# Ten-nanosiemens matters: the spread at the bottom of a multilevel cell

Dear colleague,

The number of levels you can store in a cell with proportional conductance spread rests on one assumption that acts almost unseen: the spread keeps shrinking with the conductance, all the way down to the lowest level. Below I show where this enters, replace it by a spread with a constant floor, and work out what the floor costs.

## The count and its conventions

Level $k$ has mean conductance $G_k$ and standard deviation $s(G_k)$. Its band runs from $G_k-zs(G_k)$ to $G_k+zs(G_k)$. Neighbouring bands may touch but not overlap. The means must lie between $G_{\min}>0$ and $G_{\max}$; the outer edges of the lowest and highest bands may lie outside that window.

With $s=aG$ and $b=za$, where $0<b<1$, the condition on two neighbours is

$$(1+b)\,G_k\le(1-b)\,G_{k+1}.$$

Each step therefore multiplies the conductance by at least

$$r=\frac{1+b}{1-b}.$$

A ladder of $L$ levels has $L-1$ steps, so $r^{L-1}\le G_{\max}/G_{\min}$. The levels $G_k=G_{\min}r^k$ meet every condition with equality, and hence reach the largest possible count:

$$L_0=1+\lfloor N_0\rfloor,\qquad N_0=\frac{\ln(G_{\max}/G_{\min})}{\Lambda},\qquad \Lambda=\ln r.$$

Take a model Ge$_2$Sb$_2$Te$_5$ cell with means from 0.1 to 50 µS, a proportional spread of 8 percent and $z=$ 4. Then $b=$ 0.320, $r=$ 1.94 and $N_0=$ 9.37, which gives 10 levels. All numbers below belong to this model cell.

## Where the assumption enters

It enters in the first inequality. Because $s$ is a multiple of $G$, both band edges are multiples of $G$ too, and the condition involves the ratio $G_{k+1}/G_k$ alone. A step at the bottom of the window then costs the same logarithmic distance as a step at the top.

The formula also makes a strong claim about small conductances. If $G_{\min}$ tends to zero at fixed $a$, $N_0$ grows without bound. Those extra levels require spreads that tend to zero as well. In our cell the lowest level is already required to have a spread of 0.00800 µS.

Now let the reading add an error of its own. I assume that this error has zero mean, has the same standard deviation $s_0>0$ at every level, and is independent of the programming deviation, whose standard deviation remains $aG$. The variances add:

$$s(G)^2=a^2G^2+s_0^2.$$

The coefficient $a$ now describes the programming part. The total relative spread $s/G$ exceeds it, and the excess is greatest at the lowest level.

## Solving the ladder with a floor

The two contributions are equal at the conductance $g_0=s_0/a$. Measure conductance on a stretched scale $u$, defined by

$$G=g_0\sinh u,\qquad s=s_0\cosh u.$$

This satisfies the variance formula because $1+\sinh^2u=\cosh^2u$. Define $\theta$ by $\tanh\theta=b$. Since $zs_0=bg_0$, the band edges become

$$G\pm zs=g_0(\sinh u\pm\tanh\theta\cosh u)=g_0\,\frac{\sinh(u\pm\theta)}{\cosh\theta}.$$

Two neighbours do not overlap when $\sinh(u_k+\theta)\le\sinh(u_{k+1}-\theta)$. The hyperbolic sine is increasing, so this is the same as

$$u_{k+1}-u_k\ge2\theta=2\,\mathrm{artanh}\,b=\ln\frac{1+b}{1-b}=\Lambda.$$

The step $\Lambda$ has survived unchanged. What has changed is the scale on which the steps are equal: it was $\ln G$, and it is now $\mathrm{arsinh}(G/g_0)$. Adding up the steps gives

$$L=1+\lfloor N\rfloor,\qquad N=\frac{1}{\Lambda}\left[\mathrm{arsinh}\frac{aG_{\max}}{s_0}-\mathrm{arsinh}\frac{aG_{\min}}{s_0}\right].$$

Equal steps of $\Lambda$ starting at $G_{\min}$ reach this count, so it is the maximum under the stated premises.

The same result can be written as an integral over the window:

$$N=\frac{a}{\Lambda}\int_{G_{\min}}^{G_{\max}}\frac{dG}{s(G)}.$$

Per unit of $\ln G$, the integrand contributes $aG/(s\Lambda)$. With purely proportional spread this is $1/\Lambda$ everywhere. With a floor it is smaller by the factor $aG/s$, which is smallest at $G_{\min}$. The loss is thus concentrated at the bottom of the window.

## The first correction

Define the ratio of the two variances at the lowest level, and the width of the window:

$$\eta=\left(\frac{s_0}{aG_{\min}}\right)^2,\qquad \rho=\frac{G_{\max}}{G_{\min}}.$$

From $\mathrm{arsinh}\,x=\ln\left(x+\sqrt{x^2+1}\right)$ we can split off the logarithm:

$$\mathrm{arsinh}\,x=\ln(2x)+f(1/x^2),\qquad f(t)=\ln\frac{1+\sqrt{1+t}}{2}.$$

The logarithms give back $N_0$, and the remainder is the loss:

$$N=N_0-\frac{f(\eta)-f(\eta/\rho^2)}{\Lambda}.$$

For small $t$, $\sqrt{1+t}=1+t/2+O(t^2)$, so $f(t)=t/4+O(t^2)$. The first correction is therefore

$$N\simeq N_0-\frac{\eta}{4\Lambda}\left(1-\frac{1}{\rho^2}\right)
=N_0-\frac{s_0^2}{4a^2\Lambda}\left(\frac1{G_{\min}^2}-\frac1{G_{\max}^2}\right).$$

It is quadratic in the floor. Halving $s_0$ divides this correction by four; so does doubling $G_{\min}$ in the first term of the last bracket.

The direction of the error made by stopping here follows from the derivative,

$$f'(t)=\frac{1}{2\sqrt{1+t}\left(1+\sqrt{1+t}\right)}<\frac14\qquad(t>0).$$

Hence $f(\eta)-f(\eta/\rho^2)$ is less than $(\eta-\eta/\rho^2)/4$ for $\rho>1$. The first correction overstates the loss, and a level count based on it is never too high.

## The same correction, step by step

You may prefer to see the correction build up along the ladder, without the stretched scale. For small $s_0$,

$$s\simeq aG+\frac{s_0^2}{2aG}.$$

Write $G_k=G_{\min}r^k(1+\varepsilon_k)$ with $\varepsilon_0=0$, and let neighbouring bands touch. To first order in $\eta$, the condition $G_{k+1}-zs(G_{k+1})=G_k+zs(G_k)$ becomes

$$(1-b)\,r^{k+1}(\varepsilon_{k+1}-\varepsilon_k)=\frac{b\eta}{2}\left(r^{-k}+r^{-k-1}\right).$$

Here I used $(1-b)r=1+b$ to combine the terms in $\varepsilon$. With $1+1/r=2/(1+b)$, this gives

$$\varepsilon_{k+1}-\varepsilon_k=\frac{b\,\eta}{(1+b)^2}\,r^{-2k}.$$

The extra shifts form a geometric series. Since $1-r^{-2}=4b/(1+b)^2$, their sum is

$$\varepsilon_k=\frac{\eta}{4}\left(1-r^{-2k}\right).$$

For a long ladder the total shift tends to $\eta/4$, and $b$ has dropped out. A larger $b$ makes the first shift larger, but it also makes the later ones die away faster. Dividing the shift in $\ln G$ by the step $\Lambda$ gives the number of steps lost, in agreement with the first correction for $\rho=r^k$.

In our cell the first step alone supplies 73.5 percent of the limiting shift $\eta/4$. The quantity to know is thus the spread at the lowest level.

## How large it is in our cell

For a first estimate I assume a reading floor of $s_0=$ 0.004 µS. Then $\eta=$ 0.250, and the total relative spread at the lowest level is 8.94 percent instead of 8 percent. The first correction removes 0.0942 of a step. The closed formula removes 0.0864, leaving $N=$ 9.28. The count remains at 10 levels.

The count is unchanged because $N_0$ lies 0.369 above a whole number. That fraction is a reserve, and the floor uses it up before a level is lost. The next table adds two larger assumed floors, 0.008 and 0.016 µS.

| $s_0$ (µS) | $\eta$ | steps lost, first correction | steps lost, closed formula | levels, first correction | levels, closed formula |
|---|---|---|---|---|---|
| 0.004 | 0.250 | 0.0942 | 0.0864 | 10 | 10 |
| 0.008 | 1 | 0.377 | 0.284 | 9 | 10 |
| 0.016 | 4 | 1.51 | 0.725 | 8 | 9 |

In the middle row the first correction reports a lost level that the closed formula retains. The overestimate is small enough to be harmless in $N$ when $N$ is far from a whole number, but here it crosses one. Use the closed formula when the two counts disagree.

## The floor you can afford

The ladder itself has a convenient form. Insert $u_k=u_0+k\Lambda$ into $G=g_0\sinh u$ and use the addition theorem:

$$G_k=G_{\min}\left[\cosh(k\Lambda)+\sqrt{1+\eta}\,\sinh(k\Lambda)\right].$$

Let $n=\lfloor N_0\rfloor$ be the number of steps in the proportional ladder. All its levels can be kept as long as $G_n\le G_{\max}$, which means

$$\sqrt{1+\eta}\le Q_*=\frac{\rho-\cosh(n\Lambda)}{\sinh(n\Lambda)}.$$

The right-hand side is at least 1, because $\rho\ge r^n=\cosh(n\Lambda)+\sinh(n\Lambda)$. The largest affordable floor is

$$s_{0,*}=aG_{\min}\sqrt{Q_*^2-1}.$$

For our cell this is 0.00953 µS. The first correction alone would have put the limit at 0.00792 µS, on the cautious side.

There is an equivalent criterion that you can test on one level. Since $s(G_{\min})/G_{\min}=a\sqrt{1+\eta}$, the total relative spread at the lowest level must not exceed $aQ_*$, here 12.4 percent. The programming coefficient $a$ must stay at 8 percent in this comparison.

## What to program and what to measure

With a floor, the levels should no longer be exactly geometric. Writing the hyperbolic functions as exponentials gives

$$G_k=G_{\min}r^k\left[1+\frac{\sqrt{1+\eta}-1}{2}\left(1-r^{-2k}\right)\right].$$

The targets for the assumed floor of 0.004 µS, with touching bands, compare with the geometric ones as follows.

| $k$ | geometric target (µS) | target with floor (µS) | upward shift (percent) |
|---|---|---|---|
| 0 | 0.100 | 0.100 | 0 |
| 1 | 0.194 | 0.203 | 4.34 |
| 2 | 0.377 | 0.397 | 5.49 |
| 3 | 0.731 | 0.774 | 5.79 |
| 6 | 5.35 | 5.67 | 5.90 |
| 9 | 39.1 | 41.4 | 5.90 |

The last target lies below $G_{\max}$, as the count requires. If you kept the geometric targets instead, the two lowest bands would overlap: their ratio is $r$, while the floor demands a larger one.

To find $a$ and $s_0$ separately, measure the total spread at two levels $G_A<G_B$. The variance formula is linear in $G^2$, so

$$a^2=\frac{s_B^2-s_A^2}{G_B^2-G_A^2},\qquad
s_0^2=\frac{s_A^2G_B^2-s_B^2G_A^2}{G_B^2-G_A^2}.$$

A third level tests the model: its variance must lie on the same straight line against $G^2$.

If the floor is too high, averaging can recover the level. Suppose that the reading errors of $M$ successive reads are independent and that the programmed conductance does not change between them. The mean of the reads then has floor variance $s_0^2/M$, so $\eta$ is replaced by $\eta/M$, while $a$ stays as it was. The original count returns when

$$M\ge\frac{\eta}{Q_*^2-1}.$$

For the assumed floor of 0.016 µS, this takes 3 reads.

Finally, the floor settles the puzzle of the unlimited level count. Let $G_{\min}$ tend to zero at fixed $s_0$, and let the reading be signed, so that noise around zero conductance can give negative values. The second inverse hyperbolic sine vanishes, and

$$N\to\frac{1}{\Lambda}\,\mathrm{arsinh}\frac{aG_{\max}}{s_0}.$$

With $s_0=$ 0.004 µS this limit is 11.5, or 12 levels including one at zero conductance. Under the proportional law, the window ratio sets the count. Once the floor is included, the ratio of the largest programming spread to the reading floor caps it, however far down the window is extended.

$G_{\min}$ is varied in the figure, which shows the number of steps $N$ before rounding down, without a floor and with $s_0=$ 0.004, 0.008 and 0.016 µS, at fixed $G_{\max}=$ 50 µS, $a=$ 8 percent and $z=$ 4. As the window is extended downwards, the count without a floor keeps rising, whereas each curve with a floor levels off, at a lower value for a larger floor.

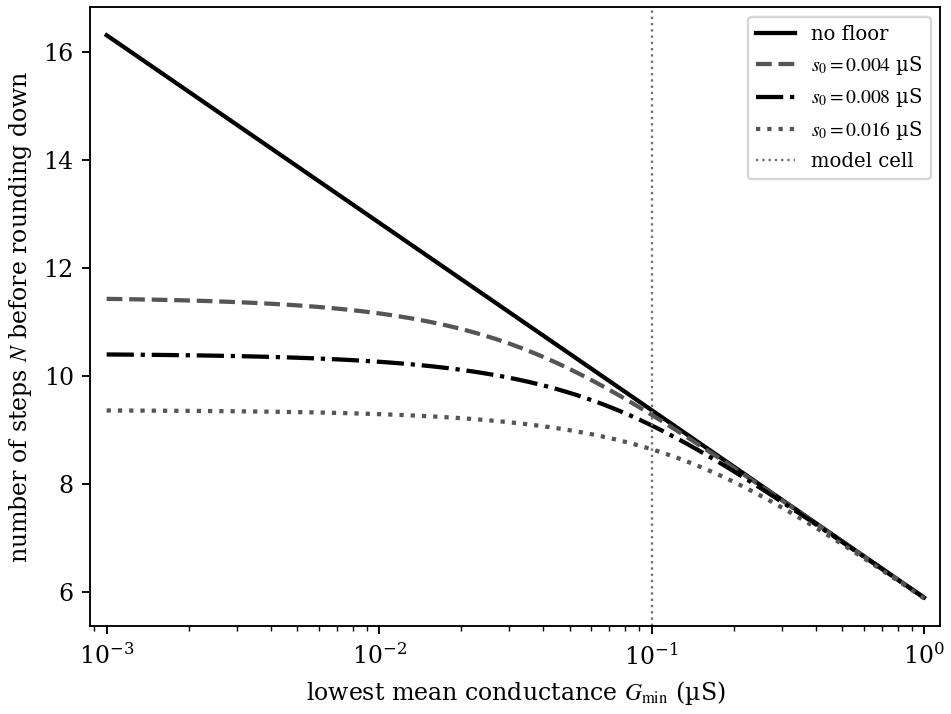

